# Convective-diffusion deposition velocity on a wafer in stagnation flow

## Statement

An incompressible gas of kinematic viscosity $\nu$ flows in axisymmetric viscous stagnation flow against a flat wafer. Far from the surface its radial velocity is $ar$. The gas carries particles of diffusion coefficient $D$, and every particle that reaches the surface stays there. The deposition velocity $v_d$ is the particle flux onto the surface divided by the particle concentration far away. To leading order for $\mathrm{Sc}=\nu/D\gg1$,

$$
v_d = C\,a^{1/2}\,\nu^{-1/6}\,D^{2/3},\qquad
C=\frac{(\kappa/3)^{1/3}}{\Gamma(4/3)} .
$$

Here $\kappa$ is the dimensionless wall curvature of the flow function defined below. Its value is $\kappa=$ 1.31, which gives $C=$ 0.850. The deposition velocity does not depend on the radius $r$.

An equivalent form is $v_d=C\sqrt{a\nu}\,\mathrm{Sc}^{-2/3}$.

## Premises and conventions

1. The wafer surface is the plane $z=0$, and the gas fills $z>0$. The velocity components are $u$ along $r$ and $w$ along $z$, so gas moving toward the wafer has $w<0$.
2. The flow is steady, laminar and free of swirl. Density, viscosity and temperature are constant. The wafer is treated as part of an unbounded plane, so its edge does not enter.
3. The gas does not slip: $u=w=0$ at $z=0$. Far from the wafer $u\to ar$ with $a>0$.
4. The particles are dilute points. They move with the gas and diffuse relative to it. Gravity, electric forces, thermophoresis and particle inertia are left out.
5. The concentration $c$ is zero at the surface and tends to the constant $c_\infty$ far away.

The parameter $a$ is the radial velocity gradient. Continuity makes the outer axial gradient $\partial w/\partial z=-2a$. If a flow is specified by an axial gradient of magnitude $G$, then $a=G/2$ must be inserted.

## Proof

### Step 1: reduction of the flow

Introduce

$$
\zeta=z\sqrt{a/\nu},\qquad u=ar\,\varphi'(\zeta),\qquad w=-2\sqrt{a\nu}\,\varphi(\zeta),
$$

where a prime on $\varphi$ means $d/d\zeta$. Continuity holds identically:

$$
\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z}
=2a\varphi'-2a\varphi'=0 .
$$

In the outer flow $u=ar$, and the radial momentum balance there gives the pressure term $-\rho^{-1}\partial p/\partial r=a^2r$, with $\rho$ the gas density. The axial momentum balance is

$$
\frac1\rho\frac{\partial p}{\partial z}=\nu\frac{d^2w}{dz^2}-w\frac{dw}{dz}.
$$

Its right side depends on $z$ alone. Hence $\partial p/\partial r$ does not vary with $z$, and the outer pressure term applies at every height.

The radial velocity is proportional to $r$, so the radial part of its viscous term vanishes. The radial balance becomes

$$
a^2r\,\varphi'^2-2a^2r\,\varphi\varphi''=a^2r+a^2r\,\varphi''' .
$$

Division by $a^2r$ gives the boundary-value problem

$$
\varphi'''+2\varphi\varphi''-\varphi'^2+1=0,\qquad
\varphi(0)=\varphi'(0)=0,\qquad \varphi'(\infty)=1 .
$$

Let $\varphi$ be its solution and define $\kappa=\varphi''(0)$.

### Step 2: properties of the flow function

Differentiate the equation once. The terms $2\varphi'\varphi''$ cancel, and

$$
\varphi''''=-2\varphi\varphi''' .
$$

The original equation at $\zeta=0$ gives $\varphi'''(0)=-1$. With $\Phi(\zeta)=\int_0^\zeta\varphi(s)\,ds$, integration yields

$$
\varphi'''(\zeta)=-e^{-2\Phi(\zeta)}<0 .
$$

Thus $\varphi''$ decreases and has a limit. A nonzero limit would make $\varphi'$ unbounded, contrary to $\varphi'(\infty)=1$, so the limit is zero. Consequently $\varphi''>0$, and integration from $\zeta$ to infinity gives

$$
\varphi''(\zeta)=\int_\zeta^\infty e^{-2\Phi(s)}ds,\qquad
\kappa=\int_0^\infty e^{-2\Phi(s)}ds .
$$

A further integration, with the order of integration exchanged, gives

$$
1=\varphi'(\infty)=\int_0^\infty s\,e^{-2\Phi(s)}ds .
$$

These two integrals serve as checks on the numerical solution.

The Taylor expansion at the wall also follows. Since $\varphi$ and $\varphi'$ vanish at zero, the equation for $\varphi''''$ gives $\varphi''''(0)=0$. One more derivative gives zero for the fifth derivative. Therefore

$$
\varphi=\frac{\kappa\zeta^2}{2}-\frac{\zeta^3}{6}+O(\zeta^6),\qquad
\Phi=\frac{\kappa\zeta^3}{6}-\frac{\zeta^4}{24}+O(\zeta^7).
$$

### Step 3: the value of the wall curvature

For the computation the outer condition is placed at $\zeta=4$. Set $\zeta=2(1+t)$ and $\varphi=2y(t)$, with $-1\le t\le1$. In this step primes on $y$ and $h$ mean $d/dt$. The problem becomes

$$
\mathcal G[y]=\frac{y'''}4+2yy''-y'^2+1=0,\qquad
y(-1)=y'(-1)=0,\qquad y'(1)=1 .
$$

Start from the function with $y(-1)=0$ and

$$
y'=1-\left(\frac{1-t}{2}\right)^6 ,
$$

which meets all three conditions. Replacing $y$ by $y+h$ and keeping terms linear in $h$ gives the Newton equation

$$
\frac{h'''}4+2yh''+2y''h-2y'h'=-\mathcal G[y].
$$

The correction is represented by

$$
h'=(1-t^2)\sum_{j=0}^{13}q_jt^j,\qquad h(-1)=0,
$$

so the corrected function still meets the three conditions. The Newton equation is imposed at the 14 points

$$
t_i=2s_i^2(3-2s_i)-1,\qquad s_i=\frac{2i+1}{28},\qquad i=0,\ldots,13 .
$$

This is a linear system for the 14 coefficients $q_j$. Two Newton steps are taken. Since $\varphi''=y''/2$, the result is

$$
\kappa=\tfrac12y''(-1)=\text{1.31} .
$$

Inserted into the two integrals of Step 2, cut at $\zeta=4$, the computed function reproduces $\kappa$ and 1, each to within one part in a thousand.

### Step 4: the concentration is uniform along the wafer

The steady particle balance in the divergence-free flow is

$$
u\frac{\partial c}{\partial r}+w\frac{\partial c}{\partial z}
=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)
+\frac{\partial^2c}{\partial z^2}\right].
$$

Neither boundary value of $c$ depends on $r$, and $w$ depends on $z$ alone. A function $c(z)$ therefore satisfies the full balance, including radial convection and radial diffusion, provided that

$$
D\frac{d^2c}{dz^2}=w\frac{dc}{dz}.
$$

In the variable $\zeta$ this reads

$$
\frac{d^2c}{d\zeta^2}=-2\,\mathrm{Sc}\,\varphi\,\frac{dc}{d\zeta},
\qquad\text{so}\qquad
\frac{dc}{d\zeta}=K e^{-2\mathrm{Sc}\,\Phi(\zeta)} .
$$

The constant $K$ follows from $c(0)=0$ and $c(\infty)=c_\infty$:

$$
K=\frac{c_\infty}{I(\mathrm{Sc})},\qquad
I(\mathrm{Sc})=\int_0^\infty e^{-2\mathrm{Sc}\,\Phi(\zeta)}d\zeta .
$$

At the surface $w=0$, so the flux is purely diffusive. Its magnitude toward the wafer is $D\,dc/dz$ at $z=0$. Division by $c_\infty$ gives

$$
v_d=\frac{D\sqrt{a/\nu}}{I(\mathrm{Sc})} .
$$

This expression follows from the premises for any positive $\mathrm{Sc}$. It contains no $r$, which proves the uniformity.

### Step 5: large Schmidt number

Define the small parameter

$$
\delta=\left(\frac{3}{\kappa\,\mathrm{Sc}}\right)^{1/3}
$$

and put $\zeta=\delta x$. The expansion of $\Phi$ gives

$$
2\,\mathrm{Sc}\,\Phi=x^3-\frac{\delta}{4\kappa}x^4+O(\delta^4x^7).
$$

To justify its use under the integral, fix a number $\zeta_0>0$ inside the range where the Taylor remainder bound holds.

**Outer part.** For $\zeta>\zeta_0$, the function $\varphi$ is increasing, so $\Phi(\zeta)\ge\Phi(\zeta_0)+\varphi(\zeta_0)(\zeta-\zeta_0)$. This part of $I$ is at most

$$
\frac{e^{-2\mathrm{Sc}\,\Phi(\zeta_0)}}{2\,\mathrm{Sc}\,\varphi(\zeta_0)},
$$

which is exponentially small as $\mathrm{Sc}\to\infty$.

**Inner part.** Since $\varphi'''<0$, the function $\varphi'$ is concave. With $\varphi'(0)=0$ this gives $\varphi'(\zeta)\ge b\zeta$ for $0\le\zeta\le\zeta_0$, where $b=\varphi'(\zeta_0)/\zeta_0$. Two integrations give $\Phi\ge b\zeta^3/6$, hence $2\,\mathrm{Sc}\,\Phi\ge(b/\kappa)x^3$. Concavity also gives $b\le\kappa$. For the exponents $A=2\,\mathrm{Sc}\,\Phi$ and $B=x^3$, Taylor's theorem states

$$
\left|e^{-A}-e^{-B}(1+B-A)\right|\le\tfrac12(A-B)^2e^{-\min(A,B)} .
$$

The right side is bounded by $\delta^2$ times a polynomial in $x$ times $e^{-(b/\kappa)x^3}$. Its integral over $x$ is $O(\delta^2)$.

The two remaining integrals follow from the substitution $s=x^3$:

$$
\int_0^\infty e^{-x^3}dx=\Gamma(4/3),\qquad
\int_0^\infty x^4e^{-x^3}dx=\tfrac13\Gamma(5/3).
$$

Therefore

$$
I(\mathrm{Sc})=\delta\,\Gamma(4/3)\left[1+\varepsilon+O(\delta^2)\right],\qquad
\varepsilon=\frac{\delta\,\Gamma(5/3)}{12\,\kappa\,\Gamma(4/3)} .
$$

### Step 6: the deposition velocity

The leading term of $I$ inserted into Step 4 gives

$$
v_d=\frac{D\sqrt{a/\nu}}{\Gamma(4/3)}
\left(\frac{\kappa\,\mathrm{Sc}}3\right)^{1/3}
=C\,D\,a^{1/2}\nu^{-1/2}\left(\frac{\nu}{D}\right)^{1/3}
=C\,a^{1/2}\nu^{-1/6}D^{2/3}.
$$

This is the stated result. The first finite-$\mathrm{Sc}$ correction divides it by $1+\varepsilon$. Since $\varepsilon>0$, the correction lowers the deposition velocity, and it vanishes as $\mathrm{Sc}^{-1/3}$. $\square$

Two consequences follow from the exponents. At fixed $\nu$ and $D$, a doubled deposition velocity requires a fourfold $a$. At fixed $a$ and $\nu$, an eightfold $D$ raises $v_d$ fourfold.

## Numerical illustration: metal particles in argon

Metal particles of diameter $d=$ 10 nm are suspended in argon at $T=$ 300 K and $p=$ 101325 Pa. The substrate is cooled so that its surface stays at the gas temperature. The gas is taken as isothermal, in accordance with the premise that excludes thermophoresis. The radial velocity gradient is $a=$ 5 s$^{-1}$.

**Gas.** The model uses an assumed dynamic viscosity $\eta=$ 2.2 × 10⁻⁵ Pa s and the atomic mass $m=$ 39.95 amu. The ideal-gas law gives the number density $n=p/(k_BT)$ and

$$
\nu=\frac{\eta}{nm}=\text{13.6}\ \mathrm{mm^2/s}.
$$

The mean free path, defined by $\eta=\tfrac12nm\bar v\lambda$ with the mean thermal speed $\bar v=\sqrt{8k_BT/(\pi m)}$, is

$$
\lambda=\frac{\eta}{p}\sqrt{\frac{\pi k_BT}{2m}}
=\text{68.0}\ \mathrm{nm}.
$$

The particle radius $d/2$ is less than a tenth of $\lambda$. The model therefore takes the Epstein drag law of the free-molecular limit $d/2\ll\lambda$, with diffuse reflection and full thermal accommodation.

**Particle diffusion.** The friction coefficient, which is drag force divided by relative speed, is

$$
f=\frac83\left(\frac d2\right)^2n\sqrt{2\pi mk_BT}\left(1+\frac\pi8\right).
$$

The Einstein relation then gives

$$
D=\frac{k_BT}{f}=\text{0.0439}\ \mathrm{mm^2/s},\qquad
\mathrm{Sc}=\frac{\nu}{D}=\text{309} .
$$

**Deposition.** The leading-order result is

$$
v_d=C\,a^{1/2}\nu^{-1/6}D^{2/3}=\text{0.153}\ \mathrm{mm/s}.
$$

The correction parameter is $\varepsilon=$ 0.0125. Numerical evaluation of $I(\mathrm{Sc})$ with the computed flow function gives $v_d=$ 0.151 mm/s, which agrees with the leading-order value divided by $1+\varepsilon$ to within two parts in a thousand.

**Premises in this model.** The equivalent diffusion-layer thickness $D/v_d$ is 0.287 mm. The particle diameter is less than a thousandth of it, which supports the point-particle premise. With an assumed particle density of 9 g/cm³, the particle mass divided by $f$ gives the response time $\tau=$ 49.9 ns. The product $a\tau$ is below one millionth, and at a gravitational acceleration of 9.81 m/s² the settling speed $g\tau$ is below one hundredth of $v_d$.

The concentration comes close to its outer value at heights where the radial velocity is still well below $ar$. Both profiles are plotted against $\zeta$ for the particles of 10 nm at $a=$ 5 s$^{-1}$, where $\mathrm{Sc}=$ 309; the concentration is taken to leading order, with $2\,\mathrm{Sc}\,\Phi$ replaced by $x^3$. The vertical line marks the equivalent diffusion-layer thickness, which is $\zeta=$ 0.174 in the scaled height.

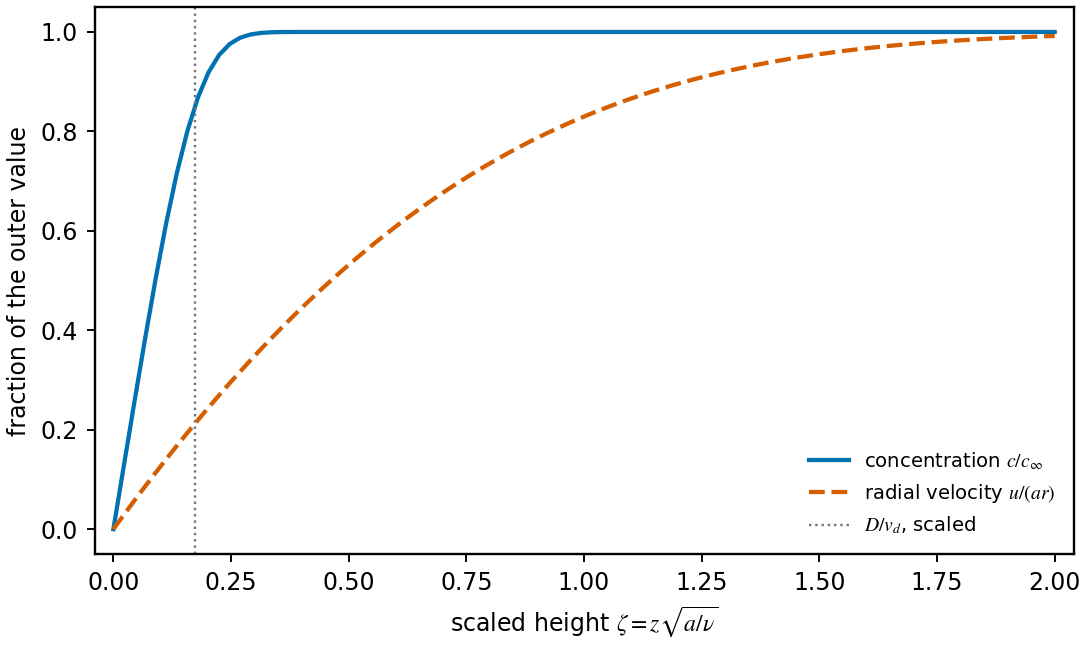

**Surface count.** For $c_\infty=$ 100 cm$^{-3}$ and an exposure of 600 s, the leading-order areal density is

$$
v_dc_\infty t_{\mathrm{exp}}=\text{919}\ \mathrm{cm^{-2}},
$$

the same at every radius covered by the stagnation flow.